Photoetching of n-InP with a Pt border levels off in brighter light. What do the depths determine, and how well?

Question

I am working through an exercise on electroless photoetching. An n-type InP wafer with exposed area Aa = 1.00 cm² carries a small Pt border of wetted area Ac = 0.10 cm². It lies in an acidic H₂O₂ solution with no wires attached. Eight identical samples are lit uniformly at wavelength λ = 532 nm for t = 600 s, each at a different irradiance P, and the etch depth d is read. The readings are made up for the exercise and rounded as data would be:

Sample 1: P = 3 mW/cm², d = 250 nm
Sample 2: P = 6 mW/cm², d = 470 nm
Sample 3: P = 9 mW/cm², d = 740 nm
Sample 4: P = 12 mW/cm², d = 950 nm
Sample 5: P = 24 mW/cm², d = 1270 nm
Sample 6: P = 36 mW/cm², d = 1230 nm
Sample 7: P = 48 mW/cm², d = 1260 nm
Sample 8: P = 60 mW/cm², d = 1230 nm

Each depth has an independent random error of standard deviation σ = 20 nm. Three calibration errors are common to all samples, with standard deviations of 2 % for the depth scale, 5 % for the irradiance scale and 4 % for the ratio Ac/Aa. Time and wavelength count as free of error. The exercise assumes z = 6 holes per dissolved formula unit and n = 2.0 × 10²² formula units per cm³, with an assumed uncertainty of 3 % in the product zn. All these errors are independent of one another.

I am to find the hole collection efficiency η, the limiting current density jc of the Pt cathode, and the critical irradiance at which light stops controlling the rate. Why should a strip of metal limit the etching of the whole wafer? And can I get the error of the critical irradiance by adding the relative errors of η, jc and Ac/Aa in quadrature?

Answer

With no external circuit, the Pt must hand one electron to the solution for every hole that etches the InP. The etch current is therefore capped both by the supply of holes and by the capacity of the cathode. The initial slope of your data gives η, the plateau gives jc, and their intersection gives the critical irradiance. The quadrature sum you propose overstates the error of that intersection, because the errors of the depth scale, of the ratio Ac/Aa and of the product zn cancel in it.

1. Premises

All current densities are positive magnitudes, q is the elementary charge, and r = Ac/Aa = 0.10. The photon energy is hν = hc/λ = 2.33 eV. This exceeds the InP band gap of 1.35 eV at 300 K (compiled value, Wing 2021), so the light creates electron–hole pairs. The incident photon flux is Φ = P/hν. The model has four premises.

(a) A fraction η of the incident photons delivers a hole to the interface between InP and solution. Losses by reflection and bulk recombination are thus contained in η. The hole supply, as a current density, is jL = qηΦ.

(b) A hole at the interface either oxidises InP or recombines with an electron. The oxidation products dissolve, and nothing etches without holes. The etch current density j counts the oxidising holes and is uniform over Aa.

(c) Electrons pass to the solution at the Pt alone, through H₂O₂ + 2H⁺ + 2e⁻ → 2H₂O, with a uniform current density that cannot exceed jc.

(d) The wafer and its contact to the Pt have no resistance, so both electrodes share one potential. The state is steady, and η and jc are independent of irradiance, potential and time.

2. Why the smaller of two currents sets the rate

No charge accumulates in a steady state, so the total cathodic current equals jAa and its density on the Pt is j/r. Premise (c) then gives j ≤ jK, where jK = r·jc is the capacity of the cathode per unit of etched area. Premises (a) and (b) give j ≤ jL.

To see when the smaller bound is reached, we need the response of each electrode to the shared potential. Let u be the shift of that potential in the negative direction from a fixed reference, in units of the thermal voltage kT/q. Assume that surface recombination and the kinetic rate of the cathode both grow as exp(u), with positive prefactors j₁ and j₂ referred to the etched area, and that the kinetic step acts in series with the cathodic limit:

InP: j = jL − j₁ exp(u)

Pt: 1/j = 1/jK + 1/(j₂ exp(u))

As u rises, the first current falls from jL and the second rises from zero towards jK. They cross once, at a positive j below both bounds. The second equation gives j₂ exp(u) = j·jK/(jK − j). Inserting this in the first and writing ε = j₁/j₂ yields

(jL − j)(jK − j) = ε·j·jK.   (1)

The root that lies below both bounds is

j = [S − √(S² − 4 jL jK)]/2, with S = jL + (1 + ε) jK.   (2)

Ideal hole use means the limit ε → 0, in which no collected hole recombines while the cathode has capacity to spare. The square root then becomes |jL − jK|, and

j = min(qηΦ, jc Ac/Aa).   (3)

Light control ends where the two arguments are equal, at the critical flux and irradiance

Φcr = jc Ac/(qη Aa), Pcr = hν Φcr.   (4)

Above Pcr the potential settles where the surplus jL − jK recombines, and additional light removes no additional material. I adopt ideal hole use for the inversion and work out the effect of a finite ε in section 7.

3. What the depths can determine

A charge jt per unit area dissolves jt/(zq) formula units per unit area, so d = jt/(zqn). Equation (3) becomes

d = min(sP, D), with s = ηt/(zn·hν) and D = r·jc·t/(zqn).   (5)

The data can therefore fix two numbers, the slope s and the plateau depth D. Solving for the unknowns gives

η = zn·hν·s/t, jc = zqnD/(rt), Pcr = D/s.   (6)

Multiplying zn, η and jc by a common factor leaves every depth unchanged. The values of η and jc thus rest on the assumed z and n and belong to the model, whereas Pcr needs neither z nor n. Readings are also needed on both sides of the knee. If all lay below it, they would give s and a lower bound on D. If all lay above it, they would give D and a lower bound on s.

4. The fit

The depths have equal errors, so we minimise

χ² = Σ [dᵢ − min(sPᵢ, D)]²/σ².

Put samples 1 to 4 on the line and samples 5 to 8 on the plateau. The sum splits into a part containing s and a part containing D. Setting both derivatives to zero gives

s = (P₁d₁ + P₂d₂ + P₃d₃ + P₄d₄)/Q, with Q = P₁² + P₂² + P₃² + P₄²,

D = (d₅ + d₆ + d₇ + d₈)/4.   (7)

The results are s = 80.1 nm per mW/cm² and D = 1248 nm, with χ² = 4.9 for 6 degrees of freedom. The knee D/s = 15.6 mW/cm² falls between samples 4 and 5, as the chosen division requires.

No other division does better. One with fewer samples on the line puts samples 4 to 8 on the plateau, and these five contribute at least 180 to χ², the value about their own mean. One with more samples on the line includes samples 1 to 5 there, and these contribute at least 342, the value about their own best line through the origin. Both bounds exceed the χ² found above, so (7) is the global minimum.

Equations (6) and (4) now give

η = 0.598, jc = 40.0 mA/cm², Φcr = 4.17 × 10¹⁶ photons per cm² per second.

On the plateau the etch current density is jK = 4.00 mA/cm².

5. Random errors

Both estimates in (7) are linear in the depths. With ∂s/∂dᵢ = Pᵢ/Q on the line and ∂D/∂dᵢ = 1/4 on the plateau,

var(s) = σ² ΣPᵢ²/Q² = σ²/Q, var(D) = σ²/4.

They use separate readings and are therefore independent. Their relative standard deviations are

ρs = σ/(s√Q) = 1.5 %, ρD = σ/(2D) = 0.80 %.

To first order in the errors, δPcr/Pcr = δD/D − δs/s. The random relative error of the critical irradiance is then √(ρs² + ρD²) = 1.7 %, or 0.27 mW/cm². The nearest reading, sample 4, lies 13 of these standard deviations from the knee, and I hold the division of the samples fixed in all that follows.

6. Calibration errors and their correlations

Let the values used be the true ones multiplied by 1 + g for the depths, 1 + p for the irradiances, 1 + a for the area ratio and 1 + w for zn. By (7), the slope is multiplied by (1 + g)/(1 + p) and the plateau by 1 + g. Keep δs and δD for the random parts. Taking logarithms in (6) and retaining first-order terms gives

δη/η = δs/s + g − p + w,

δjc/jc = δD/D + g − a + w,

δPcr/Pcr = δD/D − δs/s + p.   (8)

A power meter that reads high thus lowers the inferred η, raises the inferred Pcr and leaves jc alone. An error in the depth scale stretches line and plateau together and does not move their intersection.

The terms on each right-hand side are independent, so their variances add. Write σg, σp, σa and σw for the standard deviations of the four scale errors, and ρ for a total relative standard deviation:

ρ(η)² = ρs² + σg² + σp² + σw²,

ρ(jc)² = ρD² + σg² + σa² + σw²,

ρ(Pcr)² = ρs² + ρD² + σp².   (9)

With errors of one standard deviation, the results are

η = 0.60 ± 0.04 (6.3 %),

jc = 40.0 ± 2.2 mA/cm² (5.4 %),

Pcr = 15.6 ± 0.8 mW/cm² (5.3 %).

The flux Φcr has the same relative error as Pcr. The irradiance calibration supplies 89 % of the variance of Pcr, and further depth readings cannot reduce that part.

Your proposed sum would give

ρ(η)² + ρ(jc)² + σa² = ρ(Pcr)² + 2(σg² + σw² + σa²),

which is a relative error of 9.3 % in place of 5.3 %. The excess comes from two omitted covariances. By (8), the relative errors of η and jc share g + w, so their covariance is σg² + σw² and their correlation coefficient is 0.38. This shared part cancels in the quotient jc/η. The relative errors of jc and r have covariance −σa², because jc was obtained by dividing by r, and that part cancels in the product r·jc.

7. Sensitivity to the premise of ideal hole use

Let x = jL/jK = P/Pcr. For fixed x ≠ 1, insert the ideal current in the right-hand side of (1) and in the factor on the left that does not vanish. To first order in ε,

j = jL [1 − ε/(1 − x)] for x < 1,

j = jK [1 − ε/(x − 1)] for x > 1.

Fitting such depths with (7) shifts the slope by the fraction −εK₁ and the plateau by the fraction −εK₂. Evaluated at the fitted knee, the coefficients are

K₁ = (1/Q) Σ Pᵢ²/(1 − xᵢ) = 3.29 (samples 1 to 4),

K₂ = (1/4) Σ 1/(xᵢ − 1) = 0.860 (samples 5 to 8).

Both η and jc would come out too low. Since K₁ exceeds K₂, the critical irradiance would come out too high, by the fraction ε(K₁ − K₂) = 2.43 ε. This first-order shift equals the random error of Pcr at ε = 0.0071. The error bars in section 6 are conditional on ε → 0 and do not include it.

Compared with the ideal depth (5), the depth that follows from the full root (2) at ε = 0.0071 has a rounded knee and lies slightly lower elsewhere. Both are plotted against irradiance with the eight readings, holding s = 80.1 nm per mW/cm² and D = 1248 nm at their fitted values. The curves differ most at Pcr, in the gap between samples 4 and 5, where no reading tests the shape of the knee.

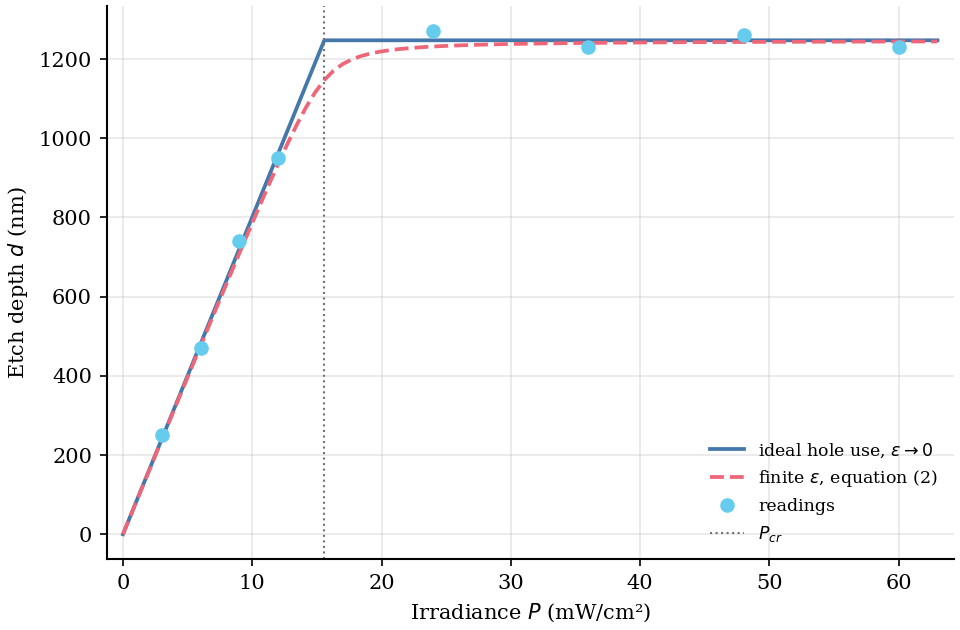

8. The border needed for light control

At the highest irradiance, P₈ = 60 mW/cm², equation (3) says that a fraction Pcr/P₈ = 26 % of the collected holes etches, while the rest recombine. By (4), Pcr is proportional to Ac/Aa at fixed η and jc. If both keep their values when the border is widened at fixed Aa, light control extends to P₈ once the Pt area is enlarged by the factor

P₈/Pcr = 3.85 ± 0.07,

that is, to 0.39 cm². The error of this factor is the random one of section 5 alone: P₈ and Pcr are read on the same irradiance scale, so p cancels in their ratio, and g, a and w have already cancelled in (8).